# Shortcuts for the PBE exchange potential in an atom's tail

The PBE exchange potential needs second derivatives of the electron density $n$, which are delicate to compute numerically where $n$ is nearly zero. A tail formula can check a code there, or stand in for the full expression. The simplest multiplies the LDA potential by $1+\kappa=1.804$, the limit of PBE's enhancement factor $F(s)$ at large reduced gradient $s\propto|\nabla n|/n^{4/3}$. The test case is a two-electron model atom with a fixed exponential density, not a self-consistent one.

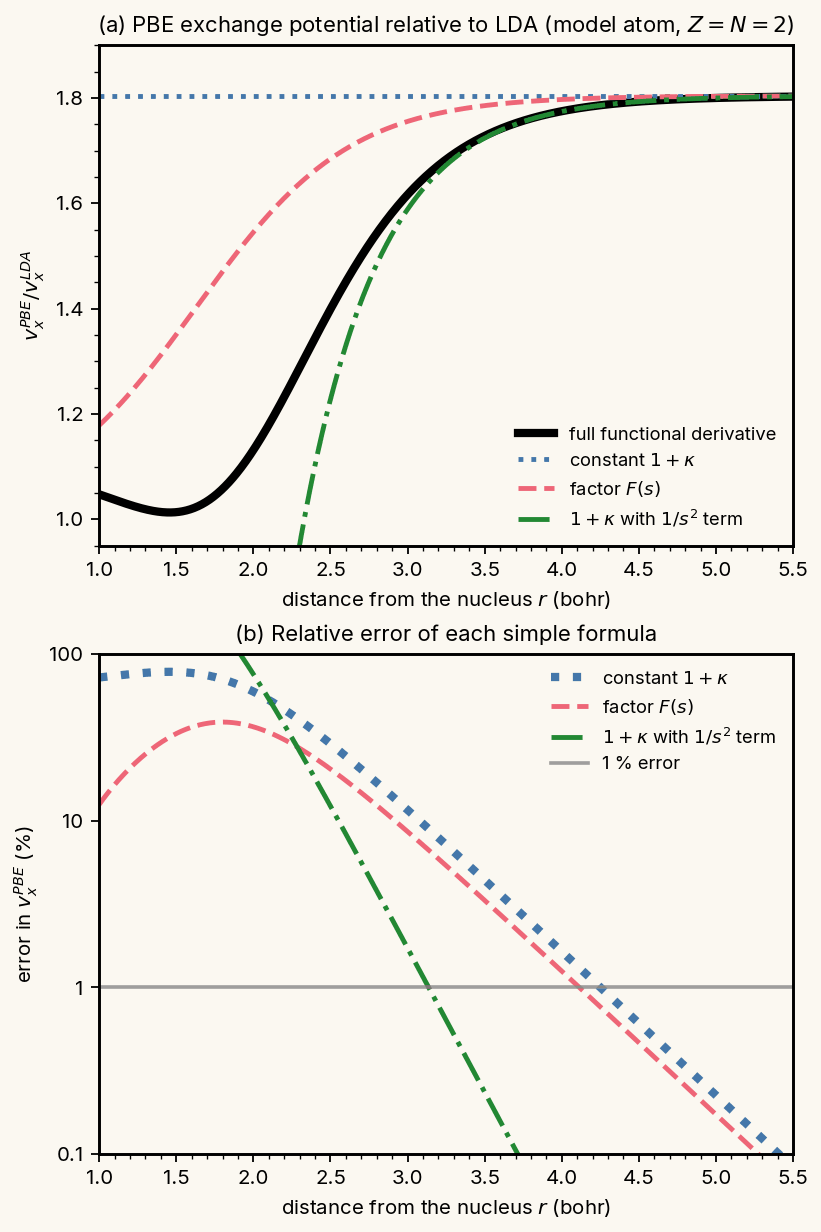

In panel (b), find where the blue dots cross the grey line. Outside that radius, one constant reproduces the PBE potential to better than 1 %.

Using the local $F(s)$ instead, the pink dashes, barely extends the range. Varying the density also changes $F$, and this adds to the correction: near 4 bohr the full $1/s^2$ term is 4.25 times the one contained in $F$. Multiplying by $F$ therefore still leaves $3.25/4.25\approx76\,\%$ of the constant's error.

The green curve includes the whole $1/s^2$ term and is good to 1 % from about 3.2 bohr outward. These radii belong to this density; a more slowly decaying one needs its own check.